# Residual moisture behind a metal getter that releases hydrogen

A metal M takes oxygen from water vapour and returns hydrogen to the gas:

$$\mathrm{M(s)+H_2O(g)\rightarrow MO(s)+H_2(g)}$$

**Premises.** The gases are ideal. M and MO are pure, separate solids, and their chemical potentials do not depend on the gas pressure. The solids absorb no hydrogen and no water. Nitrogen is inert, and no other reaction takes place. Temperature $T$ and total pressure are the same at inlet and outlet. The gas stays in the bed until it reaches equilibrium, and unoxidised metal remains throughout.

**Conventions.** The feed carries water at partial pressure $w>0$ and hydrogen at $h\ge 0$. The standard reaction Gibbs energy $\Delta G^\circ$ belongs to the reaction as written, per mole of water, with the same standard pressure for both gases. The letter $K$ denotes the equilibrium ratio $p_{\mathrm{H_2O}}/p_{\mathrm{H_2}}$, with water in the numerator.

## Problem 1. What does the metal fix?

Express $K$ through $\Delta G^\circ$. Then decide which property of the gas is set by the pair M/MO.

**Predict first:** does a strongly negative $\Delta G^\circ$ make $K$ large or small?

### Solution

For each gas, $\mu_i=\mu_i^\circ+RT\ln(p_i/p^\circ)$. The standard pressure cancels in the reaction Gibbs energy:

$$\Delta G=\Delta G^\circ+RT\ln\frac{p_{\mathrm{H_2}}}{p_{\mathrm{H_2O}}}$$

At equilibrium $\Delta G=0$, so

$$K=\exp\!\left(\frac{\Delta G^\circ}{RT}\right)$$

A strongly negative $\Delta G^\circ$ makes $K$ small. The sign in the exponent is positive because $K$ is the reciprocal of the equilibrium constant of the reaction as written.

Now define the oxygen potential of the gas, per mole of O atoms, as $\mu_{\mathrm O}=\mu_{\mathrm{H_2O}}-\mu_{\mathrm{H_2}}$. The condition $\Delta G=0$ gives

$$\mu_{\mathrm O}=\mu_{\mathrm{MO}}-\mu_{\mathrm M}$$

The right side contains the two solids and no gas pressure. The pair M/MO therefore fixes the oxygen potential, and with it the *ratio* of water to hydrogen. The water pressure itself needs a second condition.

## Problem 2. Where does the second condition come from?

Let the water pressure fall by $x$ in the bed. Find both outlet pressures and a quantity that the reaction leaves unchanged.

**Predict first:** does the total amount of gas shrink as the metal oxidises?

### Solution

Each molecule of water consumed is replaced by one molecule of hydrogen. The amount of gas stays constant. At fixed temperature and total pressure, each partial pressure is proportional to the amount of its gas, so

$$p_{\mathrm{H_2O}}=w-x,\qquad p_{\mathrm{H_2}}=h+x$$

Their sum is conserved:

$$p_{\mathrm{H_2O}}+p_{\mathrm{H_2}}=w+h$$

This step uses the premise that the solid absorbs no hydrogen. A getter that stored hydrogen would lower the sum.

## Problem 3. How much water is left?

Combine the ratio with the sum. Find the condition under which an initially oxide-free metal starts to oxidise.

**Predict first:** which raises the residual moisture more, an extra pascal of water in the feed or an extra pascal of hydrogen?

### Solution

With the pressures of Problem 2, the reaction Gibbs energy is

$$\Delta G=RT\ln\frac{K(h+x)}{w-x}$$

It rises with $x$, because the numerator grows and the denominator shrinks. Oxidation starts if $\Delta G<0$ at $x=0$, which means $w>Kh$. For $h>0$ this is the condition $w/h>K$; for $h=0$ it is met by any $w>0$.

Oxidation then proceeds until $\Delta G=0$:

$$w-x=K(h+x)\quad\Rightarrow\quad x=\frac{w-Kh}{1+K}$$

Subtracting $x$ from $w$ gives the residual moisture:

$$\boxed{p_{\mathrm{H_2O}}=\frac{K(w+h)}{1+K}\qquad (w>Kh)}$$

The feed pressures enter through their sum. An extra pascal of either gas therefore raises the residual by the same amount, $K/(1+K)$ pascal.

At the boundary $w=Kh$ the formula gives $p_{\mathrm{H_2O}}=Kh=w$, so it joins smoothly in value to the case of no reaction. For $w<Kh$ and no oxide in the bed, $\Delta G$ is positive at $x=0$, no oxide forms, and the water leaves at its feed pressure $w$.

## Problem 4. Does a second bed help?

Send the outlet gas through a second bed of the same metal at the same temperature. Then repeat the exercise with all hydrogen removed between the beds.

**Predict first:** will doubling the bed halve the moisture, square some factor, or change nothing?

### Solution

Write $S=w+h$. The first bed delivers

$$p_{\mathrm{H_2O}}=\frac{KS}{1+K},\qquad p_{\mathrm{H_2}}=\frac{S}{1+K}$$

The ratio of these pressures is already $K$, so $\Delta G=0$ at the entrance of the second bed. Nothing changes there.

If all hydrogen is removed between the beds, and the total pressure is restored with dry nitrogen in place of the hydrogen, the second feed has water at $KS/(1+K)$ and no hydrogen. Inserting it into the boxed result gives

$$p_{\mathrm{H_2O}}^{(2)}=\left(\frac{K}{1+K}\right)^2 S$$

The gain comes from removing the hydrogen, since the second bed without that removal gave none.

## Problem 5. Manganese in moist nitrogen

A model manganese getter works at 700 K with nitride formation blocked. Its solids are Mn and MnO, and its reaction is

$$\mathrm{Mn+H_2O\rightarrow MnO+H_2}$$

For this reaction take an assumed $\Delta G^\circ$ of −120 kJ/mol at the working temperature. The numbers below are therefore results of the model.

Two nitrogen feeds both carry water at 2 Pa. Feed A contains no hydrogen; feed B contains hydrogen at 50 Pa. The moisture behind the getter must not exceed 10⁻⁸ Pa.

1. Find the residual moisture for each feed.
2. Find the largest hydrogen pressure in the feed that meets the limit.
3. Find how the residual for feed B changes if the assumed $\Delta G^\circ$ is raised by 5 kJ/mol.

**Predict first:** both feeds are equally moist. Will they leave equally dry?

### Solution

**The ratio.** Problem 1 gives $K=$ 1.11 × 10⁻⁹. Both feeds satisfy $w>Kh$, so the boxed result applies.

**The two feeds.**

| Feed | Water in (Pa) | Hydrogen in (Pa) | Water out (Pa) | Hydrogen out (Pa) |
|---|---:|---:|---:|---:|
| A | 2 | 0 | 2.22 × 10⁻⁹ | 2.00 |
| B | 2 | 50 | 5.78 × 10⁻⁸ | 52.0 |

Feed B leaves with 26 times the moisture of feed A. This factor is the ratio of the sums $w+h$, because $K/(1+K)$ is common to both. Feed A meets the limit and feed B misses it, although both outlet gases have the same oxygen potential.

**The hydrogen allowance.** Pause here: which quantity in the boxed result should be isolated? Set the residual equal to the limit $p_{\max}$ and solve for $h$:

$$h_{\max}=\frac{1+K}{K}\,p_{\max}-w$$

The result is 7.00 Pa. It satisfies $w>Kh_{\max}$, so the formula was used within its condition. By Problem 4, a longer bed of the same metal at the same temperature does not raise this allowance.

**The assumed Gibbs energy.** Raising $\Delta G^\circ$ by $\delta$ multiplies $K$ by $\exp(\delta/RT)$. Recalculating the residual for feed B with the new $K$ multiplies it by 2.36. The less negative Gibbs energy leaves the gas wetter.

The residual moisture is plotted against the hydrogen pressure in the feed, with the water in the feed held at 2 Pa and the temperature at 700 K, for the assumed $\Delta G^\circ$ and for the value raised by $\delta=$ 5 kJ/mol. Each curve is nearly flat while $h$ is much smaller than $w$, and rises almost in proportion to $h$ once hydrogen dominates the sum $w+h$. The curve for the assumed $\Delta G^\circ$ crosses the limit at $h_{\max}=$ 7.00 Pa, while the curve for the raised value crosses it at a lower hydrogen pressure.

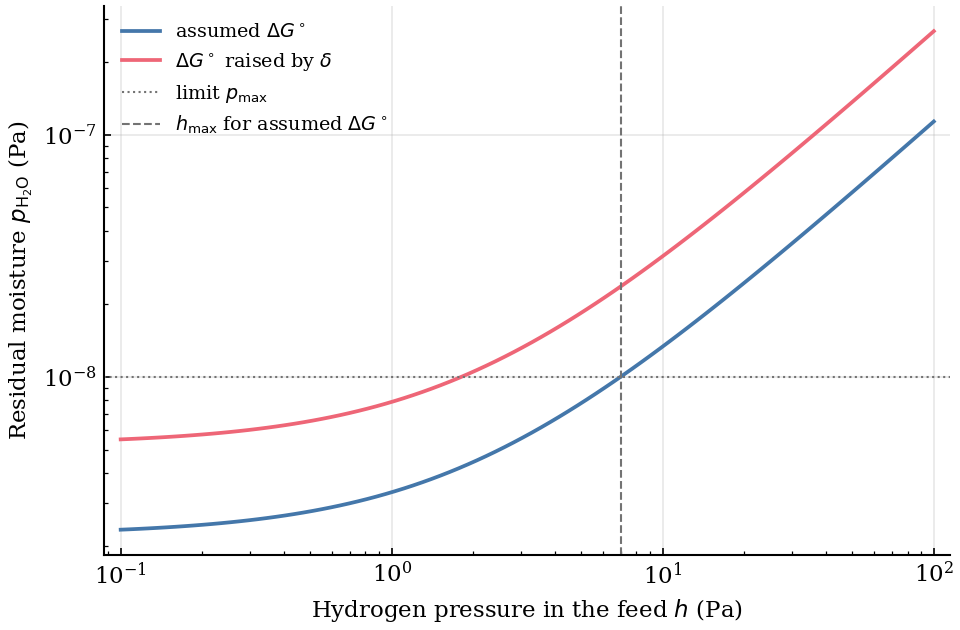

For this model getter, the moisture specification is thus also a hydrogen specification: at the stated water content, the feed may carry hydrogen up to 7.00 Pa.